# Trailing edges of SiGe layers from silane and from dichlorosilane

Dear colleague,

Your silane-grown base and a dichlorosilane-grown one end differently after germane is shut off, even with the same reactor residence time. In the model below, the silane edge is an exponential in depth, while the dichlorosilane edge is a straight line that reaches zero at a finite depth. One tempting shortcut turns that line into an exponential and, for end points far enough down the tail, reverses the verdict on which edge is shorter. I set out the shortcut first, marked as wrong, and then mend it.

## Premises and conventions

Time $t$ starts when the germane flow stops. Depth $z$ is the thickness grown since then, counted from the surface at shutoff in the direction of growth. The germanium fraction is $x$, the growth rate is $G=dz/dt$, and the germane partial pressure is $p$. A subscript 0 marks values at $t=0$.

The reactor is perfectly stirred, with residence time $\tau$. Its temperature, total pressure and silicon-source pressure stay fixed. Germane consumed by growth is left out of the gas balance, so that

$$\frac{dp}{dt}=-\frac{p}{\tau},\qquad p=p_0e^{-t/\tau}.$$

The solid takes the composition set by the gas at that instant, and nothing moves within the solid afterwards. The two growth laws are:

- **Silane, dilute layer:** $x\propto p$, with $G=G_0$ constant.
- **Dichlorosilane:** $x\propto\sqrt p$, with $G\propto p/x$.

The second law has no growth without germane. I hold to that premise first and relax it near the end.

For the silane edge, $x=x_0e^{-t/\tau}$ and $z=G_0t$. Eliminating time gives

$$x_{\rm S}(z)=x_0e^{-z/(G_0\tau)}.$$

For the comparison, both layers have the same $x_0$, $G_0$ and $\tau$.

## Wrong attempt: the growth rate is frozen

**This derivation is wrong, and so is its result.**

For dichlorosilane the composition follows the square root of the pressure:

$$x=x_0\sqrt{p/p_0}=x_0e^{-t/(2\tau)}.\tag{W1}$$

The layer grows at the rate $G_0$, so the depth is

$$z=G_0t.\tag{W2}$$

Putting $t=z/G_0$ into (W1) gives

$$x_{\rm W}(z)=x_0e^{-z/(2G_0\tau)}.\tag{W3}$$

The attempt concludes that the dichlorosilane edge is an exponential with twice the decay length of the silane edge. Whatever fraction of $x_0$ you choose as the end of the edge, dichlorosilane would need twice the depth to reach it. **This conclusion is wrong.**

## The symptom: too much germanium

Count the germanium in the edge. A convenient measure is

$$Q=\int x\,dz=\int_0^\infty xG\,dt,$$

which is the thickness of a layer with $x=1$ that would hold the same number of germanium atoms, if the density of lattice sites is taken as constant.

The dichlorosilane law says $G\propto p/x$, which is the same as $xG\propto p$. The germanium incorporation rate therefore follows the pressure itself, whatever the composition does. Its integral is fixed before any profile has been worked out:

$$Q=x_0G_0\int_0^\infty e^{-t/\tau}\,dt=x_0G_0\tau.$$

Now integrate the profile of the wrong attempt:

$$Q_{\rm W}=\int_0^\infty x_0e^{-z/(2G_0\tau)}\,dz=2x_0G_0\tau.$$

The profile holds twice the germanium that the growth law delivers. No choice of $x_0$, $G_0$ or $\tau$ removes this factor of 2, so the fault lies in the derivation and not in the parameters.

The silane edge passes the same test. There $x\propto p$ and $G$ is constant, so $xG\propto p$ again, and the exponential integrates to $x_0G_0\tau$. At equal $x_0$, $G_0$ and $\tau$, the two edges must hold equal amounts of germanium.

## The faulty line

Line (W1) is sound, since it uses the composition law and the pressure decay. The fault is line (W2). It takes the rate at shutoff and applies it to the whole transient, although the stated law makes the rate depend on pressure:

$$G\propto\frac px\propto\frac{p}{\sqrt p}=\sqrt p,
\qquad G=G_0e^{-t/(2\tau)}.$$

The rate falls by the same factor as the composition. When $x$ has dropped to one tenth of $x_0$, the layer is growing at one tenth of $G_0$. Line (W2) still counts every second at full rate, and so it stretches the late part of the edge most.

The line was carried over from the silane case, where it is correct because $G$ is constant by premise.

## The mended derivation

Replace (W2) by the integral of the actual rate:

$$z=\int_0^tG_0e^{-t'/(2\tau)}\,dt'
=2G_0\tau\left(1-e^{-t/(2\tau)}\right).$$

The exponential in the bracket is $x/x_0$, by (W1). Hence

$$z=2G_0\tau\left(1-\frac{x}{x_0}\right),$$

and, solved for the composition,

$$\boxed{x_{\rm D}(z)=x_0\left(1-\frac{z}{2G_0\tau}\right),\qquad 0\le z<2G_0\tau.}$$

The end point $z=2G_0\tau$ is approached as $t\to\infty$. The edge is finite in depth but not in time.

A second route confirms the straight line. Divide the rate of change of composition by the growth rate:

$$\frac{dx}{dz}=\frac{dx/dt}{G}
=\frac{-x/(2\tau)}{G}=-\frac{x_0}{2G_0\tau}.$$

The last step uses $x/G=x_0/G_0$, which holds because both quantities follow $\sqrt p$. The gradient is constant, so the profile is linear.

The germanium count now closes as well. The profile is a triangle of height $x_0$ and base $2G_0\tau$, with area

$$Q_{\rm D}=\tfrac12\,x_0\,(2G_0\tau)=x_0G_0\tau,$$

as the growth law requires.

## Why the start of the edge hides the mistake

Write $v=z/(2G_0\tau)$. The wrong profile exceeds the right one by

$$x_{\rm W}-x_{\rm D}=x_0\left(e^{-v}-1+v\right),\qquad
\lim_{v\to0}\frac{e^{-v}-1+v}{v^2}=\frac12.$$

There is no term linear in $v$: both profiles leave $x_0$ with the same gradient. A check of the initial slope therefore cannot tell them apart. The difference grows with depth, because its derivative with respect to $v$ is $x_0(1-e^{-v})$, which is positive for $v>0$. At $v=1$ the right profile has come down to zero, while the wrong one still stands at $x_0/e$.

In depth, the error is easiest to see at a chosen remaining fraction $f=x/x_0$. The three formulas give

$$z_{\rm S}=G_0\tau\ln\frac1f,\qquad
z_{\rm D}=2G_0\tau(1-f),\qquad
z_{\rm W}=2G_0\tau\ln\frac1f.$$

The slip thus multiplies the dichlorosilane depth by

$$\frac{z_{\rm W}}{z_{\rm D}}=\frac{\ln(1/f)}{1-f}.$$

This factor tends to 1 as $f\to1$ and grows without bound as $f\to0$. The deeper into the tail you define the end of the edge, the more the slip costs.

## The size of the error for your base edge

Your base is grown from silane at 600 °C with $\tau=$ 3 s. I add two assumed model parameters: a growth rate at shutoff of 0.2 nm/s and a germanium fraction at shutoff of 0.05. The temperature enters through these two values and does not appear separately in the edge formulas. The dichlorosilane edge below is a model counterpart given the same starting values.

The silane edge itself is untouched by the slip, since its rate is constant. Its decay length is $G_0\tau=$ 0.600 nm. The error enters when you set a dichlorosilane edge beside it and ask which is shorter.

Take the end of the edge at $f=$ 0.1. The depths are then:

- silane: 1.38 nm;
- dichlorosilane, right: 1.08 nm;
- dichlorosilane, wrong: 2.76 nm.

The slip overstates the dichlorosilane depth by 1.68 nm, a factor of 2.56. It also reverses the comparison. The wrong attempt makes the dichlorosilane edge 1.38 nm longer than yours, whereas the mended derivation makes it 0.302 nm shorter.

The same calculation at other end points gives:

| Remaining fraction $f$ | Silane (nm) | Dichlorosilane, right (nm) | Dichlorosilane, wrong (nm) | Wrong/right |
|---|---:|---:|---:|---:|
| 1/2 | 0.416 | 0.600 | 0.832 | 1.39 |
| 1/4 | 0.832 | 0.900 | 1.66 | 1.85 |
| 1/10 | 1.38 | 1.08 | 2.76 | 2.56 |
| 1/100 | 2.76 | 1.19 | 5.53 | 4.65 |

The composition error can be stated too. At $z=2G_0\tau=$ 1.20 nm, the right dichlorosilane profile has reached zero, while the wrong one still predicts a germanium fraction of 0.0184. The germanium content of the edge is $Q=$ 0.0300 nm in the measure defined above, and the wrong profile claims 0.0600 nm.

## Which edge is shorter depends on where you end it

The table shows the dichlorosilane edge longer at $f=1/2$ and shorter at $f=1/10$. The two profiles must therefore cross. With $u=z/(G_0\tau)$, their difference is

$$\frac{x_{\rm D}-x_{\rm S}}{x_0}=1-\frac u2-e^{-u}.$$

It vanishes at $u=0$ and starts upward with slope $1/2$. Its second derivative, $-e^{-u}$, is negative throughout, and at $u=2$ the difference has become $-e^{-2}$. There is thus a single crossing between $u=0$ and $u=2$. It lies at $u=$ 1.59, where both layers retain a fraction 0.203 of $x_0$. For your edge this is a depth of 0.956 nm.

Above that remaining fraction, the silane edge is the shorter one. Below it, the dichlorosilane edge is. The wrong attempt has no such crossing: its exponential lies above the silane one at every $z>0$.

Depth $z$ runs from 0 to 1.20 nm in the plot of the three profiles, with $x_0=$ 0.05, $G_0=$ 0.2 nm/s and $\tau=$ 3 s held fixed. The right dichlorosilane profile starts out above the silane one, crosses it at the marked depth and falls to zero at the end of the range. The wrong profile leaves the surface along the same line, then bends away above it and stays clear of the silane curve.

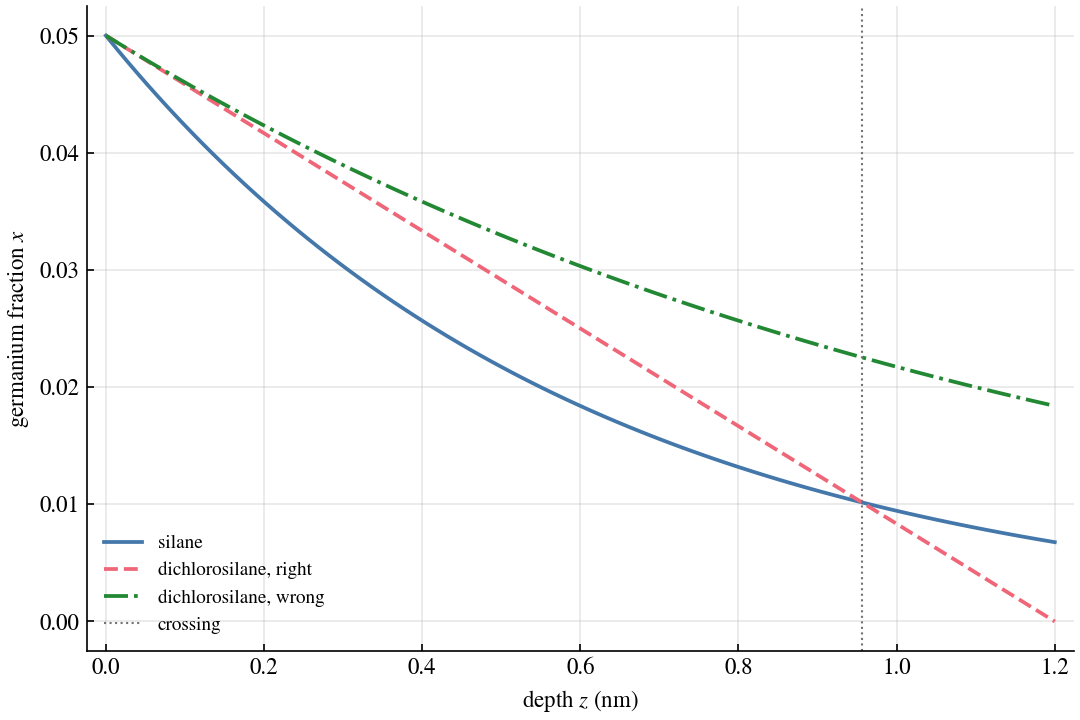

Time tells a different story from depth. To reach $f=$ 0.1, the silane transient takes $\tau\ln(1/f)=$ 6.91 s and the dichlorosilane transient takes twice as long, 13.8 s. The latter nevertheless deposits less material, because its mean rate over that interval is a fraction $(1-f)/\ln(1/f)=$ 0.391 of $G_0$.

The slip would also mislead you about the reactor. Suppose you want the dichlorosilane edge to reach $f=$ 0.1 at the same depth as your present silane edge, with $G_0$ unchanged. The wrong formula demands a residence time of 1.50 s. The right one gives

$$\tau_{\rm D}=\tau\,\frac{\ln(1/f)}{2(1-f)},$$

which is 3.84 s. The wrong formula asks for faster flushing where the right one permits slower flushing.

## If silicon still grows without germane

A silicon cap requires a rate that does not vanish with the germane. To see what this does to the edge, replace the dichlorosilane rate law by one with a floor, keeping $x\propto\sqrt p$:

$$G=G_0\left[r+(1-r)\frac{x}{x_0}\right],\qquad 0\le r\le1.$$

Here $r$ is the germane-free rate divided by $G_0$. Integrating over time with $x=x_0e^{-t/(2\tau)}$ gives the depth at remaining fraction $f$:

$$z_r=2G_0\tau\left[(1-r)(1-f)+r\ln\frac1f\right].$$

At $r=0$ this is the straight line derived above. At $r=1$ it is the exponential of the wrong attempt. So formula (W3) does answer a question, but a different one: it describes a layer whose composition follows $\sqrt p$ while its rate ignores germane altogether.

The germanium count changes consistently. With the floor, $xG$ is no longer proportional to $p$, and

$$Q_r=\int_0^\infty xG\,dt=x_0G_0\tau(1+r).$$

The factor runs from 1 to 2 as $r$ runs from 0 to 1. The doubled germanium that exposed the slip is the proper content of a constant-rate layer with $x\propto\sqrt p$, and it contradicts the law $G\propto p/x$.

The floor also decides how far the comparison with your silane edge can be trusted. Setting $z_r=z_{\rm S}$ gives the break-even value

$$r_*=\frac{\ln(1/f)-2(1-f)}{2\left[\ln(1/f)-(1-f)\right]}.$$

For $f=$ 0.1 it is 0.179, which at the assumed $G_0$ means a germane-free rate of 0.0358 nm/s. With a smaller floor the dichlorosilane edge is shorter than yours at this end point, and with a larger one it is longer.

The quantity to measure for this decision is therefore the dichlorosilane growth rate without germane, at the temperature and silicon-source pressure of the transient. Divide it by the rate just before shutoff, and compare the quotient with $r_*$ for the end point you need.